\section*{Binary Kelvin condition for water and hydrogen fluoride in a pore}

I want the state of gas at which a liquid mixture of water (component 1) and hydrogen fluoride (component 2) can sit in a pore of a porous aluminium fluoride layer. The layer is modelled as a rigid, inert solid with cylindrical pores of radius $r$, and the liquid wets it completely. The gas has temperature $T$, total pressure $p_g$ and partial pressures $p_1$, $p_2$; an insoluble carrier gas supplies the rest of $p_g$.

\textbf{Conventions.} The mole fractions $x_1$ and $x_2=1-x_1$ count formula units of H$_2$O and HF in the liquid, whether dissociated or not. When one variable is enough I write $x$ for $x_2$. The pressure $p_i$ is that of the single molecules of species $i$. If the vapour also holds clusters in equilibrium with single molecules, the chemical potential of component $i$ is still that of its single molecule, so the same $p_i$ enters. The reference pressure $p_i^{\rm f}(x)$ is the partial pressure of $i$ over a flat surface of liquid with composition $x$, at the same $T$ and the same total pressure $p_g$. The surface tension between liquid and gas is $\gamma$, taken at the composition of the liquid in the pore, and $v_m$ is the molar volume of the mixture.

The claim is
\begin{equation}
\sum_{i=1}^{2} x_i\ln\frac{p_i}{p_i^{\rm f}(x)}=-\frac{2\gamma v_m}{rRT}.
\label{claim}
\end{equation}
This is one equation, while a given gas leaves two unknowns, $x$ and $r$. Both derivations therefore also have to deliver the condition that fixes $x$. I use the abbreviations
\begin{equation}
s_i(x)=\ln\frac{p_i^{\rm f}(x)}{p_i},\qquad D(x)=x_1s_1+x_2s_2 .
\label{defs}
\end{equation}
With them the claim reads $D=2\gamma v_m/(rRT)$.

\section*{First derivation: pressure in the liquid}

I start from the mechanics of the meniscus. With zero contact angle, and with gravity left out, the surface that closes the liquid column is a hemisphere of radius $r$, hollow on the gas side. I balance the axial forces on it. The pressure difference acts along the local normal. At polar angle $\theta$ from the pore axis its axial part carries a factor $\cos\theta$, so the effective area is
\begin{equation}
\int_0^{\pi/2}2\pi r^2\sin\theta\cos\theta\,d\theta=\pi r^2 .
\end{equation}
The gas pushes the surface towards the liquid with the net force $(p_g-p_l)\pi r^2$, where $p_l$ is the pressure in the liquid. The tension along the rim, of length $2\pi r$, pulls the other way with force $2\pi r\gamma$. Hence
\begin{equation}
p_g-p_l=\frac{2\gamma}{r}.
\label{laplace}
\end{equation}
The liquid in the pore has a lower pressure than the gas.

Next I follow the chemical potential of each component in the liquid. At fixed $T$ and $x$ its pressure derivative is the partial molar volume $v_i$. I take $v_i$ as independent of pressure and integrate from $p_g$ to $p_l$:
\begin{equation}
\mu_i^{l}(T,p_l,x)=\mu_i^{l}(T,p_g,x)-\frac{2\gamma v_i}{r}.
\label{mul}
\end{equation}
The first term on the right belongs to the flat reference liquid. That liquid is in equilibrium with an ideal gas in which component $i$ has the pressure $p_i^{\rm f}(x)$. With a standard pressure $p^\circ$,
\begin{equation}
\mu_i^{l}(T,p_g,x)=\mu_i^\circ(T)+RT\ln\frac{p_i^{\rm f}(x)}{p^\circ}.
\label{flat}
\end{equation}
The liquid in the pore is in equilibrium with the actual gas, so its chemical potential is $\mu_i^\circ+RT\ln(p_i/p^\circ)$. I insert this and Eq.~(\ref{flat}) into Eq.~(\ref{mul}). The standard terms cancel, and each component obeys
\begin{equation}
RT\ln\frac{p_i}{p_i^{\rm f}(x)}=-\frac{2\gamma v_i}{r},\qquad i=1,2.
\label{each}
\end{equation}

Now I multiply by $x_i$ and add. The volume of a liquid is a homogeneous function of first degree in the amounts $n_1$, $n_2$ at fixed $T$ and pressure. Euler's theorem then gives $V=n_1v_1+n_2v_2$, and division by $n_1+n_2$ gives
\begin{equation}
v_m=x_1v_1+x_2v_2 .
\label{euler}
\end{equation}
The sum of the two equations is therefore Eq.~(\ref{claim}).

The pair in Eq.~(\ref{each}) holds one more piece of information. Elimination of $r$ leaves
\begin{equation}
\frac{s_1(x)}{v_1}=\frac{s_2(x)}{v_2},
\label{comp}
\end{equation}
which fixes the composition from the gas alone. Conversely, if Eqs.~(\ref{claim}) and (\ref{comp}) hold, I can write $s_i=\lambda v_i$. The sum then gives $\lambda v_m=2\gamma v_m/(rRT)$, which returns both equations in (\ref{each}). So the summed condition and the composition condition together are equivalent to equilibrium of both components.

\section*{Second derivation: grand potential of filling}

Here I use neither the shape of the meniscus nor the pressure in the liquid. The pore exchanges molecules with a gas of fixed $T$, $\mu_1$, $\mu_2$ and $p_g$, so the state with the lower grand potential $\Omega$ is the stable one. I compare a length $L$ of pore filled with gas and the same length filled with liquid.

\textbf{Bulk term.} Let $a$ be the Helmholtz energy of one mole of liquid mixture. The grand potential per volume of liquid is
\begin{equation}
\omega_l=\frac{a-x_1\mu_1-x_2\mu_2}{v_m}.
\end{equation}
If $v_m$ does not depend on pressure, neither does $a$, because $(\partial a/\partial v_m)_{T,x}=-p$ does work only when the volume changes. I may therefore evaluate $a$ in the flat reference state at $p_g$. There the molar Gibbs energy is $g=x_1\mu_1^{\rm f}+x_2\mu_2^{\rm f}$, with $\mu_i^{\rm f}$ the chemical potential in the flat liquid, and $a=g-p_gv_m$. For an ideal gas $\mu_i^{\rm f}-\mu_i=RTs_i$. Together,
\begin{equation}
\omega_l=-p_g+\frac{RT\,D(x)}{v_m(x)}.
\label{omegal}
\end{equation}
The gas has the grand potential $-p_g$ per volume, so $RTD/v_m$ is the bulk cost of replacing gas by liquid.

\textbf{Composition.} I vary the composition in a region inside the liquid, away from every interface, at fixed volume of that region. The interfaces stay as they are, and $\omega_l$ must be at a minimum. At constant $T$ and $p_g$ the Gibbs--Duhem relation for the flat liquid reads $x_1\,ds_1+x_2\,ds_2=0$. It gives $dD/dx=s_2-s_1$. In the same way $dv_m/dx=v_2-v_1$. The derivative of the bulk cost is then
\begin{equation}
\frac{d}{dx}\frac{D}{v_m}=\frac{(s_2-s_1)v_m-D(v_2-v_1)}{v_m^2}=\frac{v_1s_2-v_2s_1}{v_m^2}.
\label{stat}
\end{equation}
It vanishes when $s_1/v_1=s_2/v_2$. This is Eq.~(\ref{comp}), reached from a minimum.

\textbf{Surface term.} Before filling, the wall carries a wetting film whose volume I neglect against that of the pore. Complete wetting means that this wall has the energy $\gamma_{sl}+\gamma$ per area: one interface between solid and liquid, and one between liquid and gas. After filling, the first remains and the second is gone. The wall area is $2\pi rL$. The end surfaces of the column are displaced without change, so they drop out of the difference:
\begin{equation}
\Delta\Omega=\pi r^2L\,\frac{RT\,D}{v_m}-2\pi rL\,\gamma .
\label{dOmega}
\end{equation}
A column that neither grows nor shrinks requires $\Delta\Omega=0$ for any $L$. Division by $\pi r^2L$ gives
\begin{equation}
D=\frac{2\gamma v_m}{rRT},
\end{equation}
which is Eq.~(\ref{claim}) again.

\textbf{Direction of the change.} For one gas, $x$, $\gamma$ and $D$ are fixed numbers. If $D>0$, Eq.~(\ref{dOmega}) changes sign at
\begin{equation}
r_K=\frac{2\gamma v_m}{RT\,D}.
\label{rk}
\end{equation}
If $D>0$, then for $r<r_K$ the filled pore has the lower grand potential, and for $r>r_K$ the empty one has. On a flat wall the surface gain per volume of a thick layer tends to zero, and the sign of $D$ decides. If $D(x)>0$ at every composition, no bulk liquid of any composition is stable there. Yet $r_K$ is then positive and finite, so pores narrower than $r_K$ hold acid in a gas that is too dry to form bulk liquid on a flat wall.

\textbf{A trap I want to avoid.} It is tempting to choose $x$ so that $2\gamma(x)v_m/(RTD)$ is largest. That would add a term in $d\gamma/dx$ to Eq.~(\ref{stat}) and break the equality of chemical potentials wherever $d\gamma/dx\neq0$. The tension belongs to an interface in equilibrium with the given gas. A variation inside the liquid leaves it alone.

\section*{What each route assumes}

Both routes take the vapour as ideal, the carrier gas as insoluble, the liquid volume as independent of pressure, and the wall as rigid and inert. Both leave out gravity. Both use a tension that does not depend on curvature, and both treat the liquid as a continuum that stays homogeneous when its pressure falls below $p_g$, even to negative values.

The first route further assumes a hemispherical meniscus, hence a circular cross-section and zero contact angle. It needs equilibrium of each component separately and obtains the sum at the end. It does not need the energies of the solid surfaces.

The second route further assumes that the wall energies obey $\gamma_{sg}=\gamma_{sl}+\gamma$, where $\gamma_{sg}$ belongs to the wall with its film, and that the film has negligible volume. It needs a uniform cross-section, so that the column can be lengthened without change at its ends. It does not need the meniscus shape. At a known composition it gives the sum directly, without partial molar volumes.

\section*{A model gas and a model pore}

I now put numbers on the condition. The liquid is a model: its parameters are assumed, and the results belong to the model. For the flat liquid I take
\begin{equation}
p_1^{\rm f}=P_1x_1e^{Ax_2^2},\qquad p_2^{\rm f}=P_2x_2e^{Ax_1^2}.
\label{margules}
\end{equation}
The assumed pure vapour pressures are $P_1$ = 3.5 kPa and $P_2$ = 100 kPa, and the assumed interaction parameter is $A$ = −5. The assumed molar volumes are $v_1$ = 18 cm$^3$/mol and $v_2$ = 20 cm$^3$/mol, both independent of composition. The tension is assumed to be $\gamma=x_1\gamma_1+x_2\gamma_2$ with $\gamma_1$ = 0.07 N/m and $\gamma_2$ = 0.01 N/m.

The gas is given: $T$ = 300 K, $p_g$ = 100 kPa, $p_1$ = 2.0 kPa and $p_2$ = 0.6 kPa. With Eq.~(\ref{margules}),
\begin{equation}
D=x_1\ln\frac{x_1P_1}{p_1}+x_2\ln\frac{x_2P_2}{p_2}+Ax_1x_2,\qquad
\frac{d^2D}{dx^2}=\frac{1}{x_1x_2}-2A .
\end{equation}
For negative $A$ the second derivative is positive, so $D$ is strictly convex. Its single minimum is 0.170, a positive number. The gas is thus too dry for bulk liquid on a flat wall. Both partial pressures would have to rise by the common factor $e^{D_{\min}}$ = 1.18 to reach the dew point.

The composition in the pore follows from Eq.~(\ref{comp}), which I solve for $x_2$ = 0.191. This root is the single minimum of $D/v_m$. To see it, let $\lambda$ be the value of $D/v_m$ at the root. The function $D-\lambda v_m$ is strictly convex because $v_m$ is linear in $x$, and it has zero value and zero slope at the root. It is therefore positive at every other composition.

At this composition $\gamma$ = 0.0586 N/m and $D$ = 0.170, and Eq.~(\ref{rk}) gives
$r_K$ = 5.09 nm. The liquid at a meniscus of this radius has the pressure $p_l$ = −22.9 MPa; it is under tension. The tempting choice of composition, the largest $2\gamma v_m/(RTD)$, would give $x_2$ = 0.180 instead, where $s_2/v_2$ is smaller than $s_1/v_1$ and the two components are not in equilibrium together.

For comparison I remove the hydrogen fluoride and keep the water vapour at the same $p_1$. The condition for one component gives a radius of $2\gamma_1v_1/[RT\ln(P_1/p_1)]$ = 1.81 nm. For this gas, the acid vapour widens the range of pores that fill.

Finally I take a pore with the given radius 3 nm, which lies below $r_K$. Filling it changes the grand potential by −16.0 MJ per cubic metre of pore, so the filled state is favoured. To find the gas at which this pore is in balance, I multiply both partial pressures by a common factor $f$. Equation~(\ref{each}) becomes
\begin{equation}
\ln f=s_i(x)-\frac{2\gamma(x)v_i}{r\,RT},\qquad i=1,2,
\end{equation}
with $s_i$ still computed from the original gas. Subtraction removes $f$ and leaves one equation for $x$:
\begin{equation}
s_2(x)-s_1(x)=\frac{2\gamma(x)(v_2-v_1)}{r\,RT}.
\end{equation}
Its root is $x_2$ = 0.192, and the factor is $f$ = 0.889. Relative to the dew point on a flat wall, at the same ratio of the two vapours, the balance lies at the fraction $f/e^{D_{\min}}$ = 0.750. A gas just below the flat dew point, at this ratio of the vapours, would therefore still favour the filled pore.

How far below the flat dew point can the gas stay and still favour a filled pore of a given radius? The plot shows the balance factor $f$ against $r$, at $T$ = 300 K and with the ratio of the two vapours held at that of the given gas; above the curve the filled pore is favoured, below it the empty one. The curve crosses $f=1$ at $r_K$ = 5.09 nm and approaches the flat dew point from below as the pore widens, while narrow pores are in balance with much drier gas.

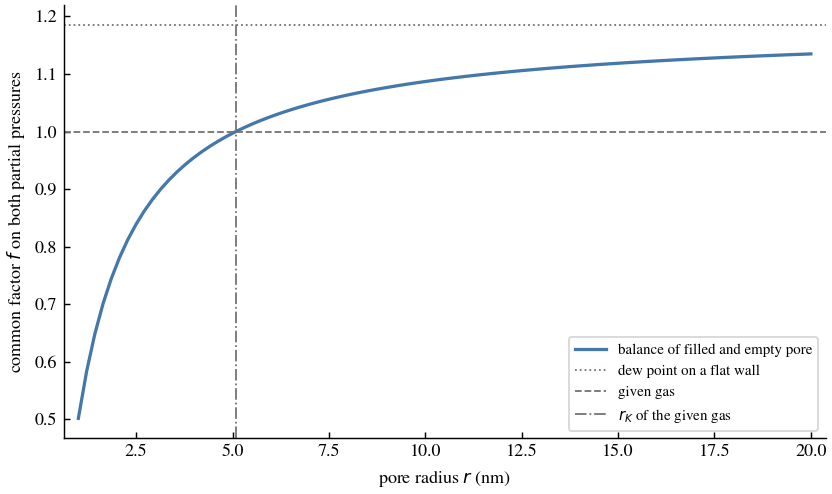

